Student: The bright excitons of the K and K′ valleys of a monolayer have the same energy, and the valleys lie far apart in the Brillouin zone. I do not see how a long-range force, which transfers small wave vectors, can couple them, let alone split them in proportion to their momentum.

Lecturer: The coupling annihilates an electron-hole pair in one valley and creates a pair in the other. Each of these two events transfers the total wave vector Q of a pair, so no particle has to be carried from one valley to the other. We will derive this matrix element and diagonalize it.

We use SI units, and the electron has charge −e. The layer lies in the plane z = 0 and has area A, with periodic boundary conditions; r is a position in that plane. The exciton has momentum ħQ, with components Q_x = Q cos θ and Q_y = Q sin θ, and Q > 0. A wave vector symbol means the vector in labels, in sums of wave vectors and in scalar products, and the magnitude elsewhere.

Student: State the premises first, so that I can see what is being put in.

Lecturer: There are five.

Premise 1. The layer is a sheet of zero thickness between two half-spaces with the same isotropic dielectric constant κ. An in-plane field ℰ induces in the sheet a background dipole moment per area ε₀χℰ, and we define the screening length r₀ = χ/2. The constants κ and χ are real, positive, and independent of frequency and wave vector. The background χ excludes the two exciton resonances under study.

Premise 2. The fields are electrostatic, so retardation is neglected.

Premise 3. Each valley, labeled τ = +1 for K and τ = −1 for K′, has one conduction band and one valence band of the same spin. In the orthonormal basis of the two band-edge Bloch functions, with the conduction function first, the band Hamiltonian is

h_τ(k) = γ(k_x σ_x + τ k_y σ_y) + (E_g/2) σ_z.   (1)

Here k is measured from the valley center, the σ are the Pauli matrices, E_g is the gap and γ > 0 is the band coupling constant. In the ground state |0⟩ the valence bands are full and the conduction bands are empty.

Premise 4. The direct electron-hole attraction binds a Wannier exciton with the same real s envelope ψ(r) in both valleys, normalized by ∫|ψ|² d²r = 1. For all k in the envelope we keep the band energies to second order and the Bloch vectors to first order in γk/E_g.

Premise 5. Exchange is treated in first-order degenerate perturbation theory between the two excitons of given Q. Its long-range part is defined as the term carried by the Fourier component Q of the charge density. The components Q + G, with G a nonzero reciprocal lattice vector, define the short-range part and are left out of the model.

Student: Begin with the screening. You have introduced two constants, κ and r₀. Why is a single dielectric constant not enough?

Lecturer: The surroundings and the sheet respond with different powers of Q. Put a charge per area ρ exp(iQ·r) on the sheet. Off the sheet the potential obeys Laplace's equation, and the solution that is continuous at z = 0 and decays on both sides is

φ(r, z) = φ₀ exp(iQ·r) exp(−Q|z|).

Omit the common factor exp(iQ·r). The normal displacement field is ε₀κQφ₀ just above the sheet and −ε₀κQφ₀ just below it. The in-plane field points along Q and has amplitude −iQφ₀, so the background polarization has amplitude −iε₀χQφ₀. Its bound charge is minus its divergence, which is −ε₀χQ²φ₀. Gauss's law equates the jump of the normal displacement field to the whole charge on the sheet:

2ε₀κQφ₀ = ρ − ε₀χQ²φ₀.

With χ = 2r₀ this becomes

2ε₀Q(κ + r₀Q) φ₀ = ρ.   (2)

The potential per unit charge amplitude is therefore

U(Q) = φ₀/ρ = 1/[2ε₀Q(κ + r₀Q)].   (3)

The term κ comes from the two half-spaces, and the term r₀Q comes from the bound charge in the sheet.

Student: An exciton is neutral. What charge is this potential supposed to act on?

Lecturer: It acts on the transition charge, the matrix element of the charge density between the exciton and the ground state. To find it we need the Bloch vectors and the exciton state. Define

w_τ(k) = γ(k_x + iτk_y)/E_g.

The matrix (1) has diagonal elements E_g/2 and −E_g/2, lower off-diagonal element E_g w_τ, and upper off-diagonal element E_g w_τ*, where the star means complex conjugation. To first order in w_τ its normalized eigenvectors are

u_c(k) = (1, w_τ(k)),   u_v(k) = (−w_τ(k)*, 1).   (4)

Indeed, applying (1) to them gives (E_g/2)u_c and −(E_g/2)u_v, apart from terms of second order. The eigenvalues are ±√(E_g²/4 + γ²k²), which to second order are ±(E_g/2 + γ²k²/E_g).

Now lift an electron from the valence state k − Q/2 to the conduction state k + Q/2. The band energy of this pair is

E_g + (γ²/E_g)(|k + Q/2|² + |k − Q/2|²) = E_g + 2γ²k²/E_g + γ²Q²/(2E_g).

The relative motion, with wave vector k, separates from the center-of-mass motion, with wave vector Q, and the valley index has dropped out. Without exchange both excitons thus have the energy

E₀(Q) = E₀(0) + γ²Q²/(2E_g),   (5)

where E₀(0) is the gap minus the binding energy. I will write E₀ for E₀(Q).

Let C† and V† create conduction and valence electrons, and let g(k) = ∫ψ(r) exp(−ik·r) d²r be the Fourier transform of the envelope. The exciton state is

|X_τ⟩ = A^(−1/2) Σ_k g(k) C†(τ, k + Q/2) V(τ, k − Q/2) |0⟩.   (6)

Parseval's theorem gives (1/A) Σ_k |g(k)|² = 1, so this state is normalized. Fourier inversion at r = 0 gives

(1/A) Σ_k g(k) = ψ(0).   (7)

Student: The electron and the hole attract each other, and exchange between electrons of equal spin lowers their energy. I expect a negative shift. Show me where the sign comes from.

Lecturer: It comes from the order of the operators. Let ρ_q be the Fourier component ∫ρ(r) exp(−iq·r) d²r of the charge density operator. By premises 1 and 2 the background responds instantaneously, so the interaction among the band electrons is

H_int = (1/2A) Σ_q U(q) :ρ_q† ρ_q: ,   (8)

with q ≠ 0. The colons mean normal ordering with respect to |0⟩, that is, operators creating electrons or holes stand to the left. The terms that this ordering removes are a constant and one-particle energies, and we count the latter as part of the bands (1).

Between Bloch states of one valley, exp(−iq·r) lowers the wave vector by q, and its matrix element is the overlap of the two Bloch vectors. The part of ρ_q that annihilates a pair is therefore

B_q = −e Σ_(τ,k) ⟨u_v(k − q/2)|u_c(k + q/2)⟩ V†(τ, k − q/2) C(τ, k + q/2).   (9)

Because the charge density is Hermitian, the part that creates a pair is B†_(−q). The remainder of ρ_q moves a carrier within its own band.

Insert these three parts into (8). The product of two intraband parts contains the direct attraction, which is already included in ψ and E₀. Products that change the number of pairs have no matrix element between two one-pair states. What remains are the two products that annihilate one pair and create one, B†_q B_q and B_(−q) B†_(−q).

Normal ordering the second product moves two fermion operators past two others, which is an even permutation and gives no minus sign. After the replacement of q by −q it equals the first product. The two together cancel the factor 1/2 in (8):

H_x = (1/A) Σ_q U(q) B†_q B_q.   (10)

This is the electron-hole exchange. In any state the expectation value of B†_q B_q is a squared norm, and U(q) is positive, so H_x cannot lower an energy.

Student: I still have to see how (10) connects the valleys.

Lecturer: The operator B_q is a sum over both valleys, so B†_q B_q contains terms in which B_q empties one valley and B†_q fills the other. Acting on the state (6), B_q gives zero unless q = Q, and for q = Q it gives a multiple of |0⟩. Define the transition charge amplitude

ρ_τ = A^(−1/2) ⟨0|B_Q|X_τ⟩.

Then the matrix of (10) between the two excitons is

⟨X_τ|H_x|X_τ′⟩ = U(Q) ρ_τ* ρ_τ′.   (11)

It is the Coulomb interaction of two transition charge waves with the same wave vector Q, whether or not they belong to the same valley.

Student: But conduction and valence states are orthogonal. Does the overlap in (9) not vanish?

Lecturer: They are orthogonal at equal wave vectors, and here the wave vectors differ by Q. From (4), and because w_τ is linear in its argument,

⟨u_v(k − Q/2)|u_c(k + Q/2)⟩ = −w_τ(k − Q/2) + w_τ(k + Q/2) = (γ/E_g) Q exp(iτθ).   (12)

At this order the overlap does not depend on k, so it comes out of the sum over k. The operator product V†C C†V has expectation value 1 in |0⟩ when its wave vectors match, and (7) performs the remaining sum:

ρ_τ = −e(γ/E_g) ψ(0) Q exp(iτθ).   (13)

A polarization wave with amplitude ψ(0)p_τ carries the charge −iψ(0) Q·p_τ. Comparison with (13) identifies the interband dipole of valley τ as

p_τ = −i(eγ/E_g)(x̂ + iτŷ),   (14)

where x̂ and ŷ are the Cartesian unit vectors. The dipole is nonzero, so these excitons are bright, and it is circular, with opposite senses in the two valleys. We define

p² = p_τ*·p_τ = 2(eγ/E_g)²,   F = |ψ(0)|².   (15)

Thus p is the magnitude of the complex dipole vector of one valley, and F is the probability per area of finding the electron and the hole at the same place. With these definitions

ρ_τ = −(p/√2) ψ(0) Q exp(iτθ).   (16)

Student: Each amplitude carries the angle θ once. How does the coupling come to carry it twice?

Lecturer: One amplitude in (11) is conjugated, and the two valleys have opposite τ. Inserting (3) and (16) gives

⟨X_τ|H_x|X_τ′⟩ = J exp[i(τ′ − τ)θ],

J = U(Q) p²FQ²/2 = p²FQ/[4ε₀(κ + r₀Q)].   (17)

Within a valley the phases cancel, and between the valleys they add. Including E₀, the Hamiltonian in the basis (K, K′) has the elements

H₁₁ = H₂₂ = E₀ + J,
H₁₂ = J exp(−2iθ),
H₂₁ = J exp(2iθ).   (18)

Student: The phase of an off-diagonal element depends on the phases of the basis states. Could I not define the 2θ away?

Lecturer: Multiplying the two states by constant phase factors adds a constant to 2θ. More generally, when Q goes once around a circle about the origin, the phase of H₂₁ advances by 4π. A phase factor that is continuous over the whole disk inside that circle has zero net winding on it, so it cannot change this advance. To remove the 2θ you need factors such as exp(−iτθ), which are discontinuous at Q = 0, and those are the factors that appear in the eigenvectors.

The secular equation of (18) is

(E − E₀ − J)² − J² = 0.

Its roots, with their eigenvectors, are

E_T = E₀,   |T⟩ = [exp(−iθ)|X₊⟩ − exp(iθ)|X₋⟩]/√2,

E_L = E₀ + 2J,   |L⟩ = [exp(−iθ)|X₊⟩ + exp(iθ)|X₋⟩]/√2.   (19)

The splitting Δ = E_L − E_T is therefore

Δ = p²FQ/[2ε₀(κ + r₀Q)].   (20)

Student: A coupling between degenerate levels pushes one up and the other down. Here one of them has not moved. Is that an accident of the model?

Lecturer: The coupling does move them by ±J, but from the common level E₀ + J, which the exchange within each valley has raised. The two contributions are equal in magnitude because the matrix (11) is the product of a column and a row. Such a matrix has rank one, so one of its two eigenvalues is zero.

The dipoles show which state that is. Let n = (cos θ, sin θ) be the unit vector along Q and t = (−sin θ, cos θ) the unit vector perpendicular to it. Then x̂ + iτŷ = exp(iτθ)(n + iτt), and (14) reads

p_τ = −i(p/√2) exp(iτθ)(n + iτt).

Combining the two valleys with the coefficients in (19) gives

p_L = −ip n,   p_T = p t.   (21)

The state L is polarized along Q, so it is longitudinal. Its polarization has a divergence and hence a charge wave, whose Coulomb energy is Δ. The state T is polarized across Q, so it is transverse. Its polarization has no divergence, it carries no charge wave, and (11) gives it no shift.

Student: I am uneasy about the factor 2 in (20). Equation (17) has a 4 in the same place.

Lecturer: Equation (17) refers to one valley, whose circular dipole has the squared projection p²/2 on n. The longitudinal state combines both valleys so that the whole p² lies along n, as (21) shows, and its shift is twice J. The factor also depends on the definition of p in (15). In terms of the magnitude of one Cartesian component, p_x = p/√2 = eγ/E_g, the same result is

Δ = p_x²FQ/[ε₀(κ + r₀Q)] = e²γ²FQ/[ε₀E_g²(κ + r₀Q)].   (22)

Student: My next objection is double counting. Excitons contribute to the polarizability of the sheet, and you have screened the exciton's own exchange with that polarizability.

Lecturer: That is why premise 1 excludes these two resonances from r₀. We can check the bookkeeping by deriving the splitting from Gauss's law, with the exciton as a polarizable medium.

Apply a field along n that oscillates at the angular frequency ω = E/ħ. By (21) it couples to L and not to T, and the squared transition dipole per area is p²F. The linear response formula for an undamped transition of energy E₀ then gives the sheet susceptibility

χ_X(E) = 2E₀p²F/[ε₀(E₀² − E²)].   (23)

This adds to the background χ, so r₀ in (2) is replaced by r₀ + χ_X/2. A free longitudinal oscillation has φ₀ ≠ 0 with no applied charge, which requires

κ + r₀Q + χ_X(E)Q/2 = 0.   (24)

Inserting (23) and solving for the energy gives

E² − E₀² = E₀p²FQ/[ε₀(κ + r₀Q)] = 2E₀Δ,

and therefore

E = √(E₀² + 2E₀Δ) = E₀ + Δ − Δ²/(2E₀) + … .   (25)

The first-order term is (20), with the same sign and the same factor. The next term is smaller than Δ by the factor Δ/(2E₀). The resonance enters (24) once, through χ_X, and it would enter twice if r₀ contained it as well. A transverse oscillation produces no electrostatic field, so it stays at the pole E₀ of (23), in agreement with (19).

Student: Then where is the linear law? Equation (20) is not linear in Q.

Lecturer: The two transition charges in (11) supply a factor Q², and the kernel (3) supplies 1/Q when κ dominates its bracket. Write (20) as

Δ = sQ/(1 + r₀Q/κ),   s = p²F/(2ε₀κ).   (26)

The splitting falls below the straight line sQ by the fraction

(sQ − Δ)/(sQ) = r₀Q/(κ + r₀Q),   (27)

which is less than r₀Q/κ. For r₀Q ≪ κ the splitting is thus linear in the magnitude of Q, with slope s, and it is independent of the direction of Q. Together with (5), the two branches in this range are

E_T = E₀(0) + γ²Q²/(2E_g),

E_L = E₀(0) + sQ + terms of order Q².

The transverse branch is a parabola, and the longitudinal branch starts as a cone.

Student: May I follow that cone all the way to Q = 0?

Lecturer: Within the electrostatic model you may, but premise 2 is itself a condition on Q. With a finite speed of light c₀, a field of frequency ω in the surrounding medium obeys the wave equation in place of Laplace's equation. Substituting exp(iQ·r − λ|z|) gives λ² − Q² + κω²/c₀² = 0. At the exciton frequency the decay constant is therefore

λ = √(Q² − Q_c²),   Q_c = √κ E₀/(ħc₀).   (28)

Premise 2 replaces λ by Q, which is the limit Q ≫ Q_c. Equation (20) holds under premises 1 to 5, and its linear form belongs to the window Q_c ≪ Q ≪ κ/r₀.

Student: Give me numbers for a WSe₂ monolayer encapsulated in hexagonal boron nitride, at Q = 0.05 nm⁻¹. First convince me that this wave is long on the atomic scale.

Lecturer: The compiled lattice constants of bulk 2H-WSe₂ at 300 K, listed by arXiv:1605.07067, are a = 3.282 Å and c = 12.96 Å. The label 2H means two layers per cell, so we take c/2 = 0.648 nm as the thickness of one layer. Then Qa = 0.0164 and Qc/2 = 0.0324. Both are small compared with 1, so the wave is long on the scale of the unit cell and of the layer thickness.

The remaining inputs are assumed parameters of a model of this stack, and the energies that follow are the model's, not measured properties of WSe₂. For the bands we assume E_g = 1.9 eV and γ = 0.4 eV·nm. For the screening we assume r₀ = 4 nm, and an isotropic medium with an assumed κ = 4.5 stands for the boron nitride. For the exciton we assume the energy E₀ = 1.7 eV at this Q and the normalized envelope

ψ(r) = √(2/π) exp(−r/a_X)/a_X,

with an assumed radius a_X = 1.5 nm.

The envelope gives F = 2/(πa_X²) = 0.283 nm⁻², and (15) gives the dipole p = 0.298 e·nm. The screening factor is κ + r₀Q = 4.70. From (17) the coupling between the valleys has the magnitude J = 1.21 meV, and from (20)

Δ = 2.41 meV.

Student: And where does this Q lie in your window?

Lecturer: It lies between Q_c = 0.0183 nm⁻¹ and κ/r₀ = 1.125 nm⁻¹. Equation (28) gives λ/Q = 0.931, which premise 2 replaces by 1. The slope in (26) is s = 50.4 meV·nm, so the linear law gives sQ = 2.52 meV, and by (27) the screening within the sheet lowers this by 4.3 percent. The factor Δ/(2E₀) that measures the second-order term of (25) is 7.1 × 10⁻⁴.

By (5), the center-of-mass kinetic energy at this Q is 0.105 meV, so the splitting is 23 times the kinetic energy. In the model the transverse exciton lies 0.105 meV above E₀(0), unshifted by the long-range exchange, and the longitudinal exciton lies a further 2.41 meV above it.

The splitting follows the straight line sQ at small Q and bends below it toward Q = κ/r₀, where it is half of sQ; the kinetic energy overtakes it only near that end of the window. The plot shows (20), its linear law and the kinetic term of (5) on logarithmic axes, with κ = 4.5, r₀ = 4 nm and the other parameters of the model held fixed. Near and below Q_c = 0.0183 nm⁻¹ premise 2 fails, so the curves for the splitting there only continue the electrostatic model.

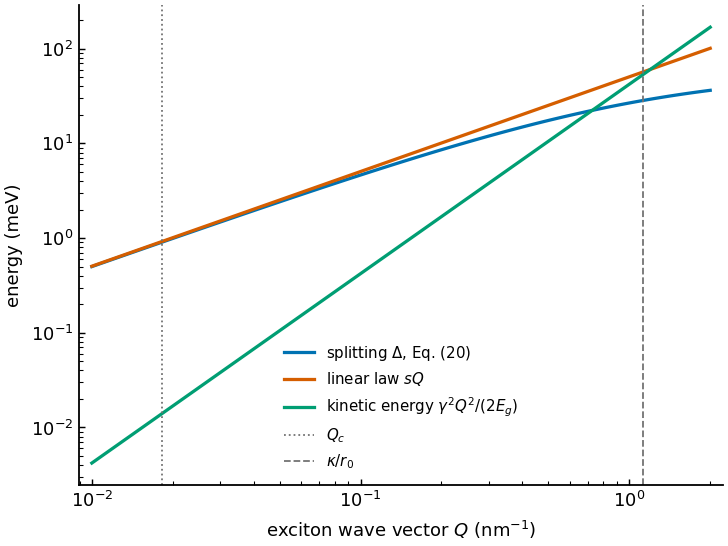

